# A phonon that outruns its stripes

Model crystal, roughly lithium fluoride at 100 K, with phonons relaxing at a single rate per group. Laser light heats it in stripes, and the fading rate of the stripes gives an apparent conductivity. I follow one phonon with mean free path $\Lambda=1$ µm and speed 5 km/s, so it flies for $\tau=0.2$ ns between collisions. The stripes get narrower to the right, with $q=2\pi/\text{period}$.

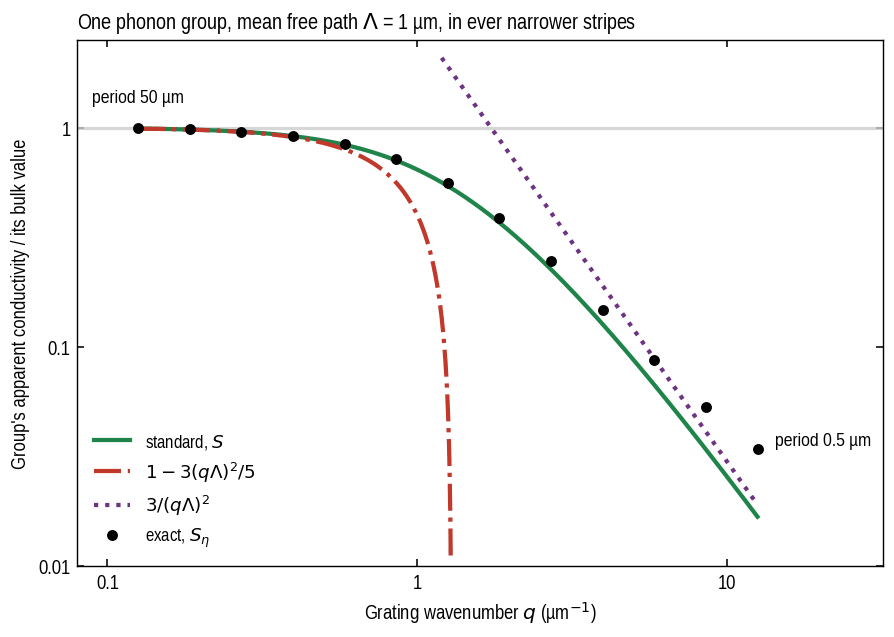

The last two black points have crossed the dotted line. The green curve can't do that: it equals $3/(q\Lambda)^2$ times $1-\arctan(q\Lambda)/(q\Lambda)$, a factor always below one. So the exact result contains something that $S$ lacks.

Send the phonon along the grating axis. At period 50 µm it collides after a fiftieth of a period, having hardly left its stripe. At 0.5 µm it crosses two whole periods first. Meanwhile the grating decays at $\gamma=4.6$ ns⁻¹, so

$$\gamma\tau = 4.6\times0.2 = 0.92 .$$

During one flight the pattern fades to $e^{-0.92}\approx 0.40$ of its strength.

My suspicion is the heat capacity. Turning a fading rate into a conductivity means multiplying by the heat capacity of *all* phonons. But a phonon streaming through crest and trough alike hardly stores any of the striped heat. Its group is still counted, and gets credited with conductivity for heat it isn't holding. Relative to the group's bulk value, that credit is about

$$\frac{3\gamma\tau}{(q\Lambda)^2}=\frac{3\times0.92}{12.6^2}\approx0.017 .$$

Test: read the height where the green curve stops, add 0.017, and compare with the last black point. It fits, with nothing adjusted.

So at the narrowest stripes about half of this group's apparent conductivity is bookkeeping, not extra heat carried by my phonon. The green curve treats the grating as standing still during a flight. That works on the left, where thousands of flights fit into one decay, and fails once flight and decay take similar times.